\section*{Dipole moment and defect density from pulse areas}

We derive the McCall--Hahn area theorem and invert it to find the dipole moment and density of two-level defect centres in a model semiconductor slab.

\subsection*{Model}

The host is lossless and dispersionless, with index $n$ and nonreflecting faces at $z=0$ and $z=L$. It holds $N$ independent centres per unit volume, each driven by the macroscopic field and having a transition dipole $d$ along it. In SI units the light is a linearly polarized plane wave $\mathcal{E}(z,t)\cos\theta$, with $\theta=\omega(t-nz/c)$ and a real, slowly varying envelope $\mathcal{E}$.

The line is inhomogeneously broadened: the detunings $\Delta=\omega_0-\omega$ of the centres follow a smooth, even distribution $g(\Delta)$ of unit integral. The slab is cold, and every centre meets each pulse in its ground state. The pulse, including any ringing, and the inverse linewidth are taken much shorter than the lifetime $T_1$ and coherence time $T_2$, so relaxation is omitted. The Rabi frequency and pulse area are
\begin{equation}
\Omega=\kappa\mathcal{E},\qquad A=\kappa S,\qquad \kappa=\frac{d}{\hbar},\qquad S=\int\mathcal{E}\,dt .
\end{equation}

\subsection*{The area theorem}

In the rotating-wave approximation the Bloch equations are
\begin{equation}
\dot u=-\Delta v,\qquad \dot v=\Delta u+\Omega w,\qquad \dot w=-\Omega v ,
\end{equation}
starting from $u=v=0$ and inversion $w=-1$. The polarization is $Nd\int g\,(u\cos\theta-v\sin\theta)\,d\Delta$. Since $u$ is odd in $\Delta$, its contribution cancels, and the wave equation reduces to
\begin{equation}\label{eq:wave}
\frac{\partial\Omega}{\partial z}+\frac{n}{c}\frac{\partial\Omega}{\partial t}
=\frac{\alpha}{2\pi g(0)}\int g\,v\,d\Delta,\qquad
\alpha=\frac{\pi\omega N d^2 g(0)}{n\varepsilon_0 c\hbar}.
\end{equation}

Integrate this over time until a delay $\tau$ after the pulse has ended. The left side becomes $dA/dz$. After the pulse each centre precesses freely from its values $u_0,v_0$, so the first Bloch equation gives
\begin{equation}
\int v\,dt=-\frac{u}{\Delta}=v_0\frac{\sin\Delta\tau}{\Delta}-\frac{u_0}{\Delta}\cos\Delta\tau .
\end{equation}
For large $\tau$ the second term drops out of the integral over $\Delta$ by the Riemann--Lebesgue lemma, because $u_0/\Delta$ is regular. In the first, $\sin(\Delta\tau)/\Delta$ tends to $\pi\delta(\Delta)$. At resonance the Bloch vector has turned through the angle $A$, so $v_0=-\sin A$. Hence, with $A_0=A(0)$,
\begin{equation}\label{eq:area}
\frac{dA}{dz}=-\frac{\alpha}{2}\sin A,\qquad
\tan\frac{A}{2}=\tan\frac{A_0}{2}\,e^{-\alpha z/2},
\end{equation}
where $A$ stays between the same two adjacent multiples of $\pi$. Small areas decay as $e^{-\alpha z/2}$, like a weak resonant field with intensity absorption coefficient $\alpha$. A small departure from $m\pi$ varies as $\exp[-(-1)^m\alpha z/2]$: even multiples are stable and odd ones unstable. An amplifier, starting from $w=+1$, reverses the sign of $v_0$ and interchanges the two cases.

\subsection*{Data}

The slab has $L=2$~mm and an assumed index $n=3.5$; the vacuum wavelength is $1500$~nm. The line is Gaussian with an assumed full width at half maximum $\Delta\nu=2$~GHz, so $g(0)=\sqrt{\ln 2/\pi}/(\pi\Delta\nu)$. The following readings of $x=S(0)$ and $y=S(L)$ inside the slab, in V\,ns/$\mu$m, were made for this exercise. Each has an independent relative standard error $\sigma=1\%$; the other inputs are taken as error-free.

\begin{center}
\begin{tabular}{ccc}
Pulse $i$ & Input $x_i$ & Output $y_i$\\ \hline
1 & $0.200$ & $0.0634$\\
2 & $0.700$ & $0.463$\\
3 & $1.00$ & $1.28$
\end{tabular}
\end{center}

The problem is to find $d$, $\alpha$ and $N$ from pulses 1 and 2, whose areas are taken to lie below $\pi$, and to check the result with pulse 3.

\subsection*{Inversion}

By Eq.~\eqref{eq:area}, each pulse must give the same $b=\alpha L/2$ through
\begin{equation}\label{eq:b}
b_i(\kappa)=\ln\frac{\tan(\kappa x_i/2)}{\tan(\kappa y_i/2)} .
\end{equation}
To see that $b_1=b_2$ fixes $\kappa$, define $h(A)=A/\sin A$. Then
\begin{equation}
\frac{db_i}{d\kappa}=\int_{y_i}^{x_i}h'(\kappa S)\,dS,\qquad
h''=\frac{A(1+\cos^2A)-2\sin A\cos A}{\sin^3A}.
\end{equation}
On $(0,\pi)$, $A>\sin A$ makes $h''$ positive, and $h'(0)=0$, so $h'$ is positive and increasing. The interval $[y_2,x_2]$ is longer than $[y_1,x_1]$ and lies above it, so $b_2-b_1$ increases with $\kappa$. It starts negative, since $x_2/y_2<x_1/y_1$, and diverges as $\kappa\to\pi/x_2$. There is therefore one root in this range.

Solving numerically gives $\kappa=3.78~\mu\mathrm{m/(V\,ns)}$ and $b=1.19$. The input areas are $0.241\,\pi$ and $0.842\,\pi$. Then $d=\hbar\kappa$ and $\alpha=2b/L$, and Eq.~\eqref{eq:wave} yields $N$.

\subsection*{Propagation of errors}

Write $p_i=h(\kappa x_i)$, $r_i=h(\kappa y_i)$ and $s_i=p_i-r_i$. To first order, Eq.~\eqref{eq:b} gives
\begin{equation}
\delta b_i=s_i\frac{\delta\kappa}{\kappa}+e_i,\qquad
e_i=p_i\frac{\delta x_i}{x_i}-r_i\frac{\delta y_i}{y_i}.
\end{equation}
The $e_i$ are independent, with standard deviations $\sigma_i=\sigma\sqrt{p_i^2+r_i^2}$. Setting $\delta b_1=\delta b_2$, with $D=s_2-s_1$ and $N\propto b/\kappa^2$, gives
\begin{equation}
\frac{\delta\kappa}{\kappa}=\frac{e_1-e_2}{D},\qquad
\delta b=\frac{s_2e_1-s_1e_2}{D},
\end{equation}
\begin{equation}
\frac{\delta N}{N}=\frac{(s_2/b-2)\,e_1+(2-s_1/b)\,e_2}{D}.
\end{equation}
Here $s_1=0.0923$, $s_2=3.78$, $\sigma_1=0.0149$ and $\sigma_2=0.0584$. Adding the independent terms in quadrature, the model slab has
\begin{equation}
d=(0.1195\pm0.0020)~\mathrm{debye},\qquad
\alpha=(11.93\pm0.15)~\mathrm{cm^{-1}},
\end{equation}
and $N=2.50 \times 10^{16}~\mathrm{cm^{-3}}$ with a relative standard error of $3.1\%$.

For weak pulses $s_i\simeq\kappa^2(x_i^2-y_i^2)/6$, so $D$ vanishes and the error of $d$ diverges as both areas shrink: a strong pulse is needed to separate $d$ from $N$. A common calibration factor $G$ on all readings is absorbed by $\kappa\to\kappa/G$ in Eq.~\eqref{eq:b}. It leaves $\alpha$ unchanged, divides $d$ by $G$ and multiplies $N$ by $G^2$.

\subsection*{Check with the third pulse}

Pulse 3 enters with area $1.20\,\pi$, above the unstable value $\pi$, so its area must grow toward $2\pi$. Equation~\eqref{eq:area} predicts $y_3=1.27$~V\,ns/$\mu$m, against the reading $1.28$. The residual $b_3-b$ has the error
\begin{equation}
\delta(b_3-b)=e_3+\frac{(s_3-s_2)\,e_1+(s_1-s_3)\,e_2}{D}.
\end{equation}
The data give $b_3-b=0.040\pm0.086$. The parameters inferred from two pulses that lose area thus reproduce, within one standard error, a pulse that gains area.

The output $y$ given by Eq.~\eqref{eq:area} is plotted against the input $x$, together with the three readings, for the values $\kappa=3.78~\mu\mathrm{m/(V\,ns)}$ and $b=1.19$ fixed by pulses 1 and 2. The curve leaves the weak-pulse line $y=xe^{-b}$, crosses $y=x$ steeply at the unstable area $\pi$, where $x=0.831$~V\,ns/$\mu$m, and meets it again at the stable area $2\pi$. Pulses 1 and 2 lie below the diagonal, while pulse 3, which was not used in the inversion, lies above it and close to the curve.

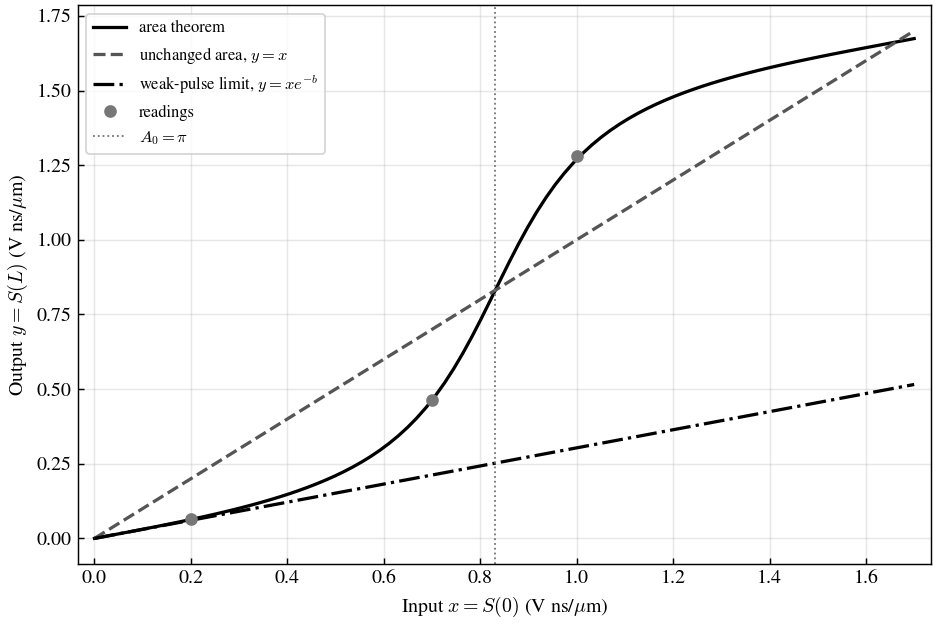

